# From the acoustic-phonon limit to doped germanium

In the textbook limit of a non-polar semiconductor, acoustic phonons alone relax the electrons. The rate follows the density of states, so the relaxation time falls with energy roughly as $\tau_{ac}\propto E^{-1/2}$: fast electrons relax sooner. The figure takes that limit as its unit and adds the other scatterers in turn, for a model with electrons close to those of germanium at 300 K, doped to about $10^{17}$ carriers per cm³ and partly compensated.

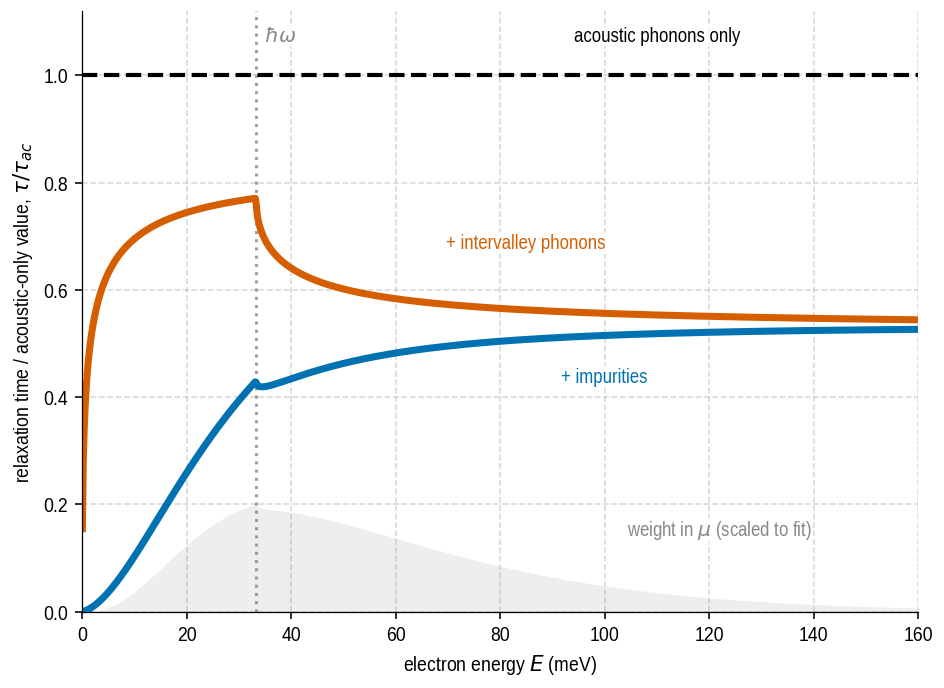

**Dashed line: the reference.** A flat line here means "same energy dependence as the acoustic limit", not "constant $\tau$". Any curve that rises more slowly than $\sqrt{E}$ still describes a $\tau$ that falls with energy.

**Orange: add intervalley phonons.** Rates add at each energy, so the reciprocal of the height, minus one, is the intervalley rate in acoustic units. Just left of the dotted line at the phonon energy $\hbar\omega$, it is about 0.3. Only absorption is possible there. To the right, emission opens, and by the edge of the plot the same sum gives more than 0.8.

The curve also flattens there. Far above $\hbar\omega$, the final states for absorption and emission lie relatively close to $E$, so this rate too follows the density of states. The acoustic energy dependence carries over, with a shorter $\tau$. At the far left it does not: the acoustic rate vanishes at the band edge while absorption does not, so $\tau$ levels off where $\tau_{ac}$ diverges, and their ratio plunges. What survives at all energies is the ordering: with phonons alone, slower electrons have longer relaxation times.

**Blue: add impurities.** Now that ordering changes. Follow the blue curve from 10 to 20 meV. Doubling the energy shortens $\tau_{ac}$ by a factor of about 1.4, but the blue height grows by much more than that, so $\tau$ itself rises. Repeat the test from 40 to 80 meV: the curve still climbs, but by less than 1.4, and $\tau$ falls. The turnover sits at the small blue kink.

The reason is that charged impurities, which dominate this added scattering, deflect slow electrons most strongly. Their strength can be read on the dotted line: take the reciprocals of the blue and orange heights and subtract. The result is close to one, so at $\hbar\omega$ impurities relax electrons about as fast as acoustic phonons do. By the right edge the two curves have nearly merged, and phonons again set the pace.

**Grey: add the weight in the mobility.** The shaded area shows which energies contribute to the mobility $\mu$. Compare the position of its maximum with the turnover in $\tau$. The electrons that matter most lie on both sides of it, so a single power law $\tau\propto E^{r}$, which served the acoustic limit well, would need $r>0$ for one part of them and $r<0$ for the other.

Time and hardware: the run behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
